# Surfactant starvation between silicon fins

## The problem

A rinse liquid containing a nonionic fluorinated surfactant fills the gap between two parallel silicon fins. The gap then closes off: no surfactant enters or leaves, and no liquid evaporates. The fin walls are bare at the moment of filling, and surfactant adsorbs on them reversibly until equilibrium is reached. A fresh meniscus then forms at the top of the gap.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 298 K | given |
| Gap width | $d$ | 20 nm | given |
| Fill concentration | $c_0$ | 2 mol/m³ | given |
| Wall capacity | $M$ | 2 × 10⁻⁶ mol/m² | assumed |
| Wall adsorption constant | $K$ | 20 m³/mol | assumed |
| Meniscus capacity | $M_a$ | 4 × 10⁻⁶ mol/m² | assumed |
| Meniscus adsorption constant | $K_a$ | 100 m³/mol | assumed |
| Tension without surfactant | $\gamma_0$ | 72 mN/m | assumed |
| Micelle threshold | $c_m$ | 3 mol/m³ | assumed |

Both the walls and the meniscus follow Langmuir isotherms, each with its own constants. The dissolved surfactant behaves as an ideal dilute solution.

Find:

1. the free concentration $c$ left in the gap;
2. the tension of the meniscus, compared with that of a meniscus on solution held at $c_0$;
3. the amount of surfactant, in gap fillings, that would keep the free concentration at $c_0$.

For parts 1 and 3, count the surfactant in the liquid and on the two side walls. The other surfaces are treated at the end of part 2.

## Part 1: the free concentration

**Stop and predict.** The liquid starts at $c_0$. Will most of the surfactant stay dissolved, or will most of it end up on the walls? Compare the amount in the liquid with the capacity of the walls before reading on.

Take one unit of wall area. The liquid beside it, across the full gap, has volume $d$ per unit area and brings in an amount $c_0 d$. Two walls face this liquid, so their joint capacity is $2M$:

- supply: $c_0 d$ = 4.00 × 10⁻⁸ mol/m²;
- capacity: $2M$ = 4.00 × 10⁻⁶ mol/m².

The capacity exceeds the supply, so the walls cannot fill up. How much stays dissolved depends on the isotherm. Each wall holds

$$\Gamma=\frac{MKc}{1+Kc}.$$

**Your next step.** Write the conservation of surfactant, then clear the fraction.

Dividing the balance by $d$ gives

$$c+\frac{2M}{d}\,\frac{Kc}{1+Kc}=c_0 .$$

Multiplication by $1+Kc$ gives

$$Kc^2+\left(1+\frac{2MK}{d}-Kc_0\right)c-c_0=0 .$$

The product of the two roots is $-c_0/K$, which is negative, so exactly one root is positive. With

$$A=\frac{2MK}{d},\qquad B=1+A-Kc_0,$$

that root is

$$c=\frac{-B+\sqrt{B^2+4Kc_0}}{2K}=\frac{2c_0}{B+\sqrt{B^2+4Kc_0}} .$$

The second form follows on multiplying numerator and denominator by $B+\sqrt{B^2+4Kc_0}$. It avoids subtracting two nearly equal numbers when $B$ is positive and $B^2$ is much larger than $4Kc_0$.

Now insert the data. The units of $MK/d$ are (mol/m²)(m³/mol)/m, so $A$ is a pure number:

- $A$ = 2 × (2 × 10⁻⁶ mol/m²) × (20 m³/mol) / (2.00 × 10⁻⁸ m) = 4000
- $Kc_0$ = (20 m³/mol) × (2 mol/m³) = 40
- $B$ = 3961

The free concentration is therefore

**$c$ = 5.05 × 10⁻⁴ mol/m³.**

The walls hold 99.97 % of the surfactant. Since $c<c_0<c_m$, neither the fill nor the equilibrated liquid contains micelles, as the balance requires.

**Check by hand.** The balance can be rearranged to

$$c=\frac{c_0}{1+A/(1+Kc)} .$$

Because $1+Kc>1$, the concentration must lie above $c_0/(1+A)$ = 5.00 × 10⁻⁴ mol/m³, and it does. In the opposite limit of a very wide gap, $A\to0$ and the root becomes $c=c_0$: the walls no longer deplete the liquid.

## Part 2: the tension of the meniscus

**Stop and predict.** Which concentration sets the tension: the fill value $c_0$ or the free value $c$?

The meniscus is in equilibrium with the liquid that it touches, so the free value $c$ counts. For an ideal dilute solution of a nonionic surfactant at constant temperature, the Gibbs adsorption equation reads

$$d\gamma=-RT\,\Gamma_a\,\frac{dc}{c},\qquad \Gamma_a=\frac{M_aK_ac}{1+K_ac}.$$

**Your next step.** Insert $\Gamma_a$ and integrate from zero concentration, where the tension is $\gamma_0$.

The factor $c$ cancels:

$$\gamma=\gamma_0-RTM_a\int_0^c\frac{K_a\,dc'}{1+K_ac'}=\gamma_0-RTM_a\ln(1+K_ac).$$

The prefactor has units (J/mol)(mol/m²) = J/m² = N/m:

$RTM_a$ = (8.314 J/(mol K)) × (298 K) × (4 × 10⁻⁶ mol/m²) = 9.91 mN/m.

The two cases differ in the concentration inside the logarithm:

| Liquid under the meniscus | Free concentration (mol/m³) | $K_ac$ | Tension (mN/m) |
|---|---|---|---|
| Closed gap | 5.05 × 10⁻⁴ | 0.0505 | **71.5** |
| Solution held at $c_0$ | 2 | 200 | **19.4** |

For parallel walls and contact angle $\theta$, the meniscus has radius $d/(2\cos\theta)$, so the Laplace pressure difference is $2\gamma\cos\theta/d$. At equal contact angle below 90°, the starved gap thus has a capillary pressure 3.68 times that of a gap whose liquid is held at $c_0$.

The tension of the closed gap stays near $\gamma_0$ when the gap is narrow and drops steeply around $d=2M/c_0$ = 2000 nm, the width at which the supply $c_0d$ equals the wall capacity $2M$. The plot shows this tension against the gap width, with the fill concentration fixed at 2 mol/m³ and the temperature and adsorption constants as in the table of data. In wide gaps the curve approaches the tension of solution held at $c_0$, whereas the gap of 20 nm lies far on the starved side.

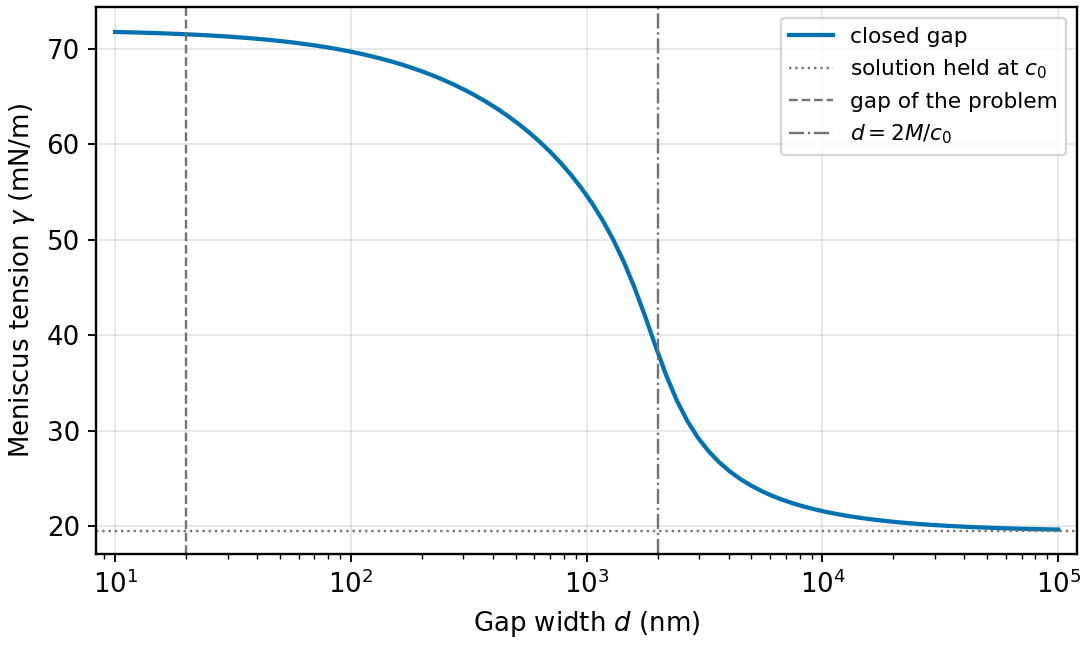

**Stop and predict.** The fresh meniscus and the trench floor also start bare and take surfactant from the gap. Does counting them raise or lower the tension just found?

Their uptake adds a nonnegative term to the left side of the balance. The original left side rises with $c$, since its derivative is

$$1+\frac{A}{(1+Kc)^2}>0 .$$

An extra term must therefore be offset by a smaller $c$. The tension falls with increasing $c$, so the corrected tension lies between the value for the closed gap and $\gamma_0$. These two limits are 0.488 mN/m apart, which bounds the correction without any need for the fin height.

## Part 3: the supply that prevents starvation

**Stop and predict.** Suppose the free concentration is to equal $c_0$ after the walls have reached equilibrium. Would one filling at the micelle threshold be enough?

Set $c=c_0$ on the left side of the balance. The total load per gap volume is then

$$c_{\rm tot}=c_0+\frac{2M}{d}\,\frac{Kc_0}{1+Kc_0}.$$

One filling brings $c_0$ per gap volume, so the number of fillings whose surfactant is needed is

$$n=\frac{c_{\rm tot}}{c_0}=1+\frac{A}{1+Kc_0}.$$

The data give

- $n$ = 1 + 4000 / (1 + 40) = **98.6**;
- $c_{\rm tot}$ = 98.6 × (2 mol/m³) = 197 mol/m³.

This load exceeds $c_m$ = 3 mol/m³. A single closed filling with micelle-free solution therefore cannot leave $c_0$ free in this model gap. With micelle-free solution, more surfactant must enter from outside after the first filling. The value $n$ counts the surfactant that has to remain in the liquid and on the side walls; surfactant carried out by exchanged liquid, or taken up by the floor and the meniscus, adds to the supply.

## Answers

1. The free concentration is 5.05 × 10⁻⁴ mol/m³.
2. The tension is 71.5 mN/m in the closed gap, against 19.4 mN/m for solution held at $c_0$.
3. Keeping $c_0$ free requires the surfactant of 98.6 gap fillings.